**Student:** My grating alternates silicon and titanium dioxide segments. I choose the silicon share so that the average permittivity doesn't change with temperature. Then the index can't respond to heat, or to the period. Right?

**Lecturer:** Not at second order. Take a model: an infinite, lossless, nonmagnetic stack, with a plane wave travelling along its period $\Lambda$. Silicon has permittivity $\varepsilon_1=n_1^2$ and share $f$; titanium dioxide has $\varepsilon_2=n_2^2$ and share $g=1-f$. With vacuum wavelength $\lambda$, let $q=2\pi\Lambda/\lambda$. The Bloch index is $n_B=K\lambda/2\pi$, where $K$ is the Bloch wavenumber on the lowest band.

**Student:** Where does the period enter?

**Lecturer:** Through the phases $\delta_1=n_1fq$ and $\delta_2=n_2gq$. For time dependence $e^{-i\omega t}$, one segment carries the continuous fields $(E,Z_0H)$ forward by

$$M_j=\begin{pmatrix}\cos\delta_j & (i/n_j)\sin\delta_j\\ i n_j\sin\delta_j & \cos\delta_j\end{pmatrix},$$

where $Z_0$ is the vacuum impedance. The product $M_2M_1$ has determinant 1 and eigenvalues $e^{\pm iK\Lambda}$. Half its trace gives

$$\cos(n_Bq)=\cos\delta_1\cos\delta_2-\tfrac12\left(\frac{n_1}{n_2}+\frac{n_2}{n_1}\right)\sin\delta_1\sin\delta_2 .$$

Insert $n_B^2=A+Bq^2+O(q^4)$ and compare powers. Order $q^2$ gives $A=f^2\varepsilon_1+g^2\varepsilon_2+fg(\varepsilon_1+\varepsilon_2)=f\varepsilon_1+g\varepsilon_2$. Order $q^4$ gives

$$\frac{A^2}{24}-\frac B2=\frac{f^4\varepsilon_1^2+g^4\varepsilon_2^2}{24}+\frac{f^2g^2\varepsilon_1\varepsilon_2}{4}+\frac{fg(\varepsilon_1+\varepsilon_2)(f^2\varepsilon_1+g^2\varepsilon_2)}{12},$$

so $B=f^2g^2(\varepsilon_1-\varepsilon_2)^2/12$. Hence

$$n_B^2=f\varepsilon_1+g\varepsilon_2+\frac{\pi^2}{3}\left(\frac{\Lambda}{\lambda}\right)^2f^2g^2(\varepsilon_1-\varepsilon_2)^2+O\!\left(\frac{\Lambda^4}{\lambda^4}\right).$$

**Student:** Give me numbers, and I'll try to break it.

**Lecturer:** Assume $\varepsilon_1=$ 12 and $\varepsilon_2=$ 5, with assumed temperature slopes $s_1=$ 0.0012 K⁻¹ and $s_2=$ −0.0006 K⁻¹. Lengths stay fixed on heating. Your condition $fs_1+gs_2=0$ gives

$$f_0=\frac{-s_2}{s_1-s_2},$$

which is 33.3%. Start at $\Lambda=$ 100 nm and $\lambda=$ 3000 nm. The second-order formula gives $n_B=$ 2.7096. Now change one thing at a time, and predict before calculating.

**Student:** First, stretch the period to 120 nm at the same shares. The average is the same, so nothing happens.

**Lecturer:** The average stays, but the correction is positive and grows as $\Lambda^2$. It is multiplied by 1.44, so the index rises.

**Student:** Then restore the period and lengthen the wavelength to 3300 nm, with both permittivities held. Does the index fall?

**Lecturer:** Yes. The correction varies as $1/\lambda^2$ and is multiplied by 0.826.

**Student:** Now restore the wavelength and heat by 20 K. One permittivity rises and the other falls. You can't get a drift out of a balanced average.

**Lecturer:** The average is balanced; the contrast isn't. The larger permittivity rises and the smaller one falls, so $(\varepsilon_1-\varepsilon_2)^2$ grows and the index rises. Differentiating the second-order formula gives

$$\frac{d(n_B^2)}{dT}=fs_1+gs_2+\frac{2\pi^2}{3}\left(\frac{\Lambda}{\lambda}\right)^2f^2g^2(\varepsilon_1-\varepsilon_2)(s_1-s_2).$$

At $f_0$ the first two terms cancel and the last is positive. Dividing by $2n_B$ gives a drift $dn_B/dT$ of 8.39 × 10⁻⁷ K⁻¹.

**Student:** Fine, three predictions. Does the full cosine relation agree?

**Lecturer:** Here are the changes in $n_B$, each measured from the starting point:

| Single change | Second-order formula | Full relation |
|---|---:|---:|
| Longer period | 7.18 × 10⁻⁴ | 7.79 × 10⁻⁴ |
| Longer wavelength | −2.83 × 10⁻⁴ | −3.01 × 10⁻⁴ |
| Heating | 1.68 × 10⁻⁵ | 1.74 × 10⁻⁵ |

The signs agree in every row. The differences in size come from the terms beyond second order.

**Student:** So to remove the remaining drift, I add silicon?

**Lecturer:** Check the sign first. The remaining drift is positive, and silicon supplies the positive slope. More silicon raises $fs_1+gs_2$, which is the wrong direction. You need less.

**Student:** But changing the share also changes the correction. Couldn't that reverse your argument?

**Lecturer:** Not here. For $0<f<\tfrac12$, the factor $f^2g^2$ increases with $f$, as does $fs_1+gs_2$. The derivative $d(n_B^2)/dT$ therefore increases with $f$. It equals $s_2<0$ at $f=0$ and is positive at $f_0<\tfrac12$, so it crosses zero once between them. Setting it to zero gives

$$f=f_0-\frac{2\pi^2}{3}\left(\frac{\Lambda}{\lambda}\right)^2f^2(1-f)^2(\varepsilon_1-\varepsilon_2).$$

The solution is a silicon share of 33.083%, a reduction of 0.251 percentage points. Zero drift in the full relation requires a reduction of 0.259 percentage points.

**Student:** So balancing the average leaves a positive drift, and a slightly smaller silicon share cancels it.

**Lecturer:** For this model, yes. And if you change the period, you must solve for the share again, because $\Lambda$ appears in the balance.

The zero-drift share falls further below $f_0$ as the period grows. It is plotted here against $\Lambda$ at $\lambda=$ 3000 nm, with the starting permittivities and their temperature slopes unchanged. The full relation asks for less silicon than the second-order formula, and the gap between them widens towards long periods.

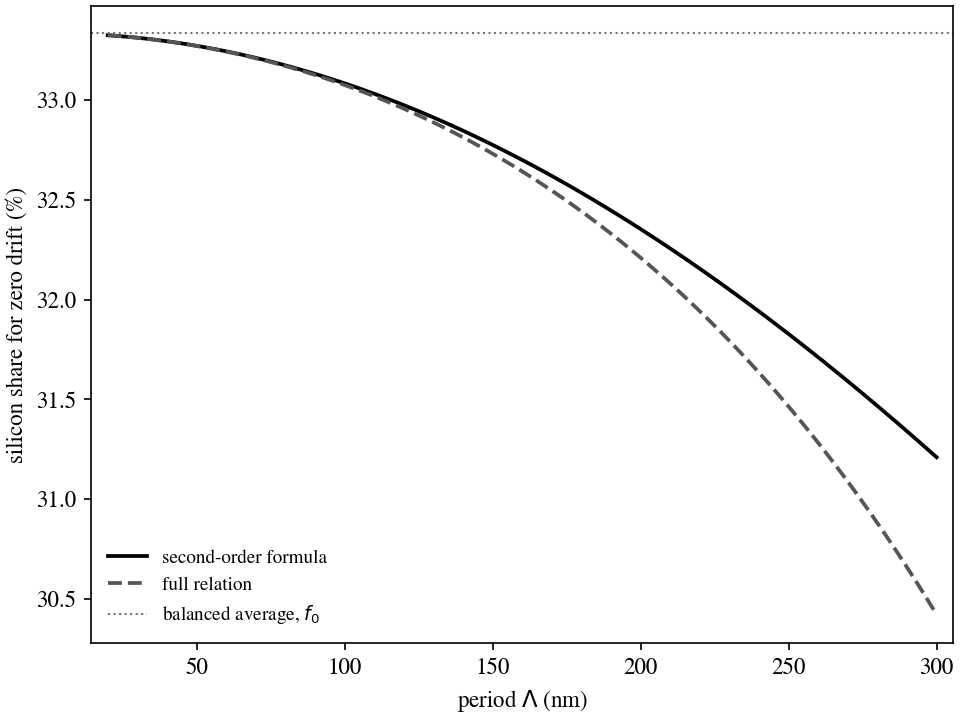

